# Critical thickness of a SiGe film on a free silicon membrane

**Problem.** A (001) film of thickness $h_f$ lies on a (001) Si membrane of thickness $h_s=$ 20 nm. The membrane stays flat and slides without friction. Find the film thickness $h_f^*$ above which misfit dislocations lower the energy, its limits and its crossovers.

**Premises.** The stress-free film has an in-plane lattice parameter larger than that of the membrane by the fraction $f>0$. Strains are small, elastic and uniform in each layer, and tension is positive. Both layers have the same biaxial modulus $M$. Dislocations form two orthogonal arrays at the interface. Each line has edge component $b$ in the interface and energy $\Lambda$ per length, independent of thickness and spacing.

**Data.** Compiled values by Oses 2018, temperature not stated, are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa for Si. The film is a model SiGe layer, with assumed $f=$ 0.01, assumed $b=$ 0.2 nm, assumed $\Lambda=$ 30 eV/nm and, by assumption, the modulus of Si. The thicknesses found below are therefore the model's.

## 1. Coherent energy

For equal in-plane strains $e$ and a stress-free surface, $e_z=-2C_{12}e/C_{11}$. The in-plane stress is then $Me$, with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This gives $M=$ 180 GPa. Two in-plane directions each contribute $Me^2/2$, so the energy density is $Me^2$.

Coherency requires $e_s-e_f=f$. Free sliding makes the total in-plane force vanish: $h_fe_f+h_se_s=0$. Hence

$$e_f=-\frac{fh_s}{h_f+h_s},\qquad e_s=\frac{fh_f}{h_f+h_s}.$$

The energy per area is

$$E_0=M(h_fe_f^2+h_se_s^2)=Mf^2h_{\rm eff},\qquad \frac1{h_{\rm eff}}=\frac1{h_f}+\frac1{h_s}.$$

## 2. Threshold for dislocations

Lines at spacing $p$ in each array relieve a mismatch $\delta=b/p$. Their total length per area is $2/p=2\delta/b$, so

$$E(\delta)=M(f-\delta)^2h_{\rm eff}+\frac{2\Lambda\delta}{b},\qquad 0\le\delta\le f.$$

This function is convex. Its minimum lies at $\delta=0$ if $E'(0)\ge0$, that is, if

$$h_{\rm eff}\le h_c,\qquad h_c=\frac{\Lambda}{Mfb}.$$

For $h_s\to\infty$, $h_{\rm eff}\to h_f$, so $h_c$ is the ordinary critical thickness. For finite $h_s>h_c$, setting $h_{\rm eff}=h_c$ gives

$$\boxed{h_f^*=\frac{h_ch_s}{h_s-h_c}}$$

Since $h_{\rm eff}<h_s$ for every finite $h_f$, **a membrane with $h_s\le h_c$ keeps the coherent state lowest in energy at any film thickness**.

## 3. Dimensional analysis

The six quantities $h_f^*,h_s,M,f,b,\Lambda$ involve two independent dimensions, force and length. They form four groups:

$$\frac{h_f^*}{h_s}=\Phi\!\left(f,\frac b{h_s},\frac{\Lambda}{Mh_s^2}\right).$$

The energy reduces these further. With $u=\delta/f$ and $y=h_f/h_s$,

$$\frac{E}{Mf^2h_s}=(1-u)^2\frac{y}{1+y}+2xu,\qquad x=\frac{\Lambda}{Mfbh_s}=\frac{h_c}{h_s}.$$

One group therefore fixes the threshold:

$$\frac{h_f^*}{h_s}=\frac{x}{1-x}\quad(0<x<1).$$

## 4. Limits and leading corrections

**Film thickness.** Expansion of $h_{\rm eff}$ gives

$$h_{\rm eff}=h_f\left(1-\frac{h_f}{h_s}+\dots\right)\ (h_f\ll h_s),\qquad h_{\rm eff}=h_s\left(1-\frac{h_s}{h_f}+\dots\right)\ (h_f\gg h_s).$$

The first regime stores energy mainly in the film, the second mainly in the membrane, because $h_fe_f^2/(h_se_s^2)=h_s/h_f$. They cross at $h_f=h_s$, where $h_{\rm eff}=h_s/2$.

**Membrane thickness.** For $h_s\gg h_c$,

$$h_f^*=h_c\left(1+\frac{h_c}{h_s}+\dots\right).$$

The one-term form falls short of $h_f^*$ by the fraction $x$, and the two-term form by $x^2$. Near the threshold membrane, put $h_s=h_c(1+\varepsilon)$ with $\varepsilon>0$:

$$h_f^*=h_c\left(\frac1\varepsilon+1\right).$$

Here the leading term $h_c/\varepsilon$ falls short by the fraction $1-x$. The two one-term forms are equally accurate at $x=1/2$, which is $h_s=2h_c$.

The plot below shows $h_f^*$ and its two one-term forms against $h_s$, with $f=$ 0.01, $b=$ 0.2 nm, $\Lambda=$ 30 eV/nm and $M=$ 180 GPa held fixed. The full result follows $h_c/\varepsilon$ near the threshold membrane and falls towards $h_c$ for thick membranes. The one-term forms cross at $h_s=2h_c=$ 26.7 nm, where each gives half of $h_f^*$.

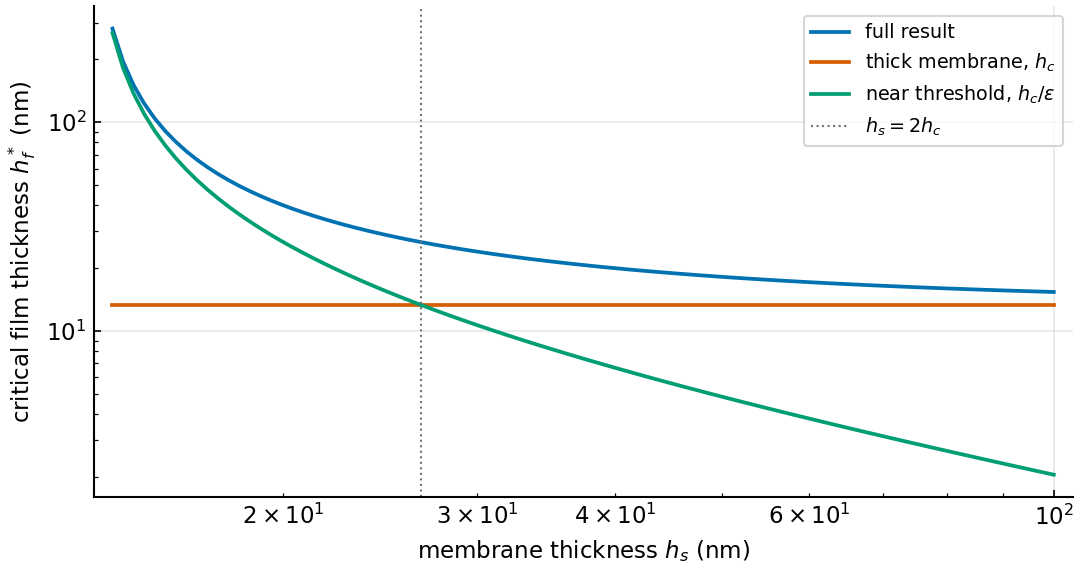

**Mismatch, modulus and edge component.** Let $q$ be $f$, $M$ or $b$, with the other parameters fixed, and let $q_s$ be its value at $x=1$. Then $x=q_s/q$ and

$$h_f^*=\frac{h_sq_s}{q-q_s}=h_s\frac{q_s}{q}\left(1+\frac{q_s}{q}+\dots\right)\quad(q\gg q_s).$$

For $q=q_s(1+\varepsilon)$ this is $h_s/\varepsilon$. For $q\le q_s$ there is no finite threshold.

**Line energy.** With $\Lambda_s=Mfbh_s$, $x=\Lambda/\Lambda_s$. Small $\Lambda$ gives $h_f^*=h_sx(1+x+\dots)$, and $\Lambda=\Lambda_s(1-\varepsilon)$ gives $h_f^*=h_s(1/\varepsilon-1)$. For $\Lambda\ge\Lambda_s$ there is no finite threshold.

## 5. Crossovers

Take as crossover the point where film and membrane are equally thick at threshold. Then $h_f^*=h_s$ gives $x=1/2$. Each line below varies one parameter and holds the others at the data values.

| Parameter | End of finite threshold, $x=1$ | Crossover, $x=1/2$ |
|---|---:|---:|
| $h_s$ (nm) | 13.3 | 26.7 |
| $f$ | 0.00667 | 0.0133 |
| $M$ (GPa) | 120 | 240 |
| $b$ (nm) | 0.133 | 0.267 |
| $\Lambda$ (eV/nm) | 45.0 | 22.5 |

## 6. Numbers for the membrane

Two further assumed mismatches, 0.005 and 0.02, show both sides of the crossover.

| $f$ | $h_c$ (nm) | $x$ | $h_f^*$ (nm) | Shortfall of two-term form, $x^2$ |
|---:|---:|---:|---:|---:|
| 0.005 | 26.7 | 1.33 | no finite value | – |
| 0.01 | 13.3 | 0.667 | 40.0 | 0.445 |
| 0.02 | 6.67 | 0.333 | 10.0 | 0.111 |

At $f=$ 0.01 the system lies between the crossover and the end of the finite threshold. Its local scaling exponents follow from the boxed result:

$$\frac{\partial\ln h_f^*}{\partial\ln f}=-\frac1{1-x},\qquad \frac{\partial\ln h_f^*}{\partial\ln h_s}=-\frac{x}{1-x}.$$

Their values are $-$3.00 and $-$2.00. A thinner membrane thus raises the critical film thickness.

**Above threshold.** Minimising $E(\delta)$ gives

$$\delta=f\left(1-\frac{h_c}{h_{\rm eff}}\right)=f-f_s\left(1+\frac{h_s}{h_f}\right),\qquad f_s=\frac{\Lambda}{Mbh_s}.$$

A film of 100 nm at $f=$ 0.01 relieves the fraction 0.200 of its mismatch, with line spacing $p=$ 100 nm. As $h_f\to\infty$, $\delta\to f-f_s$: the mismatch $f_s=$ 0.00667 remains elastic and is carried by the membrane, since $e_f\to0$.

**Final answer.** For the 20 nm membrane and $f=$ 0.01, $h_f^*=$ 40.0 nm, compared with $h_c=$ 13.3 nm on a substrate of unlimited thickness. For $f\le$ 0.00667, the coherent state has the lowest energy at every finite film thickness.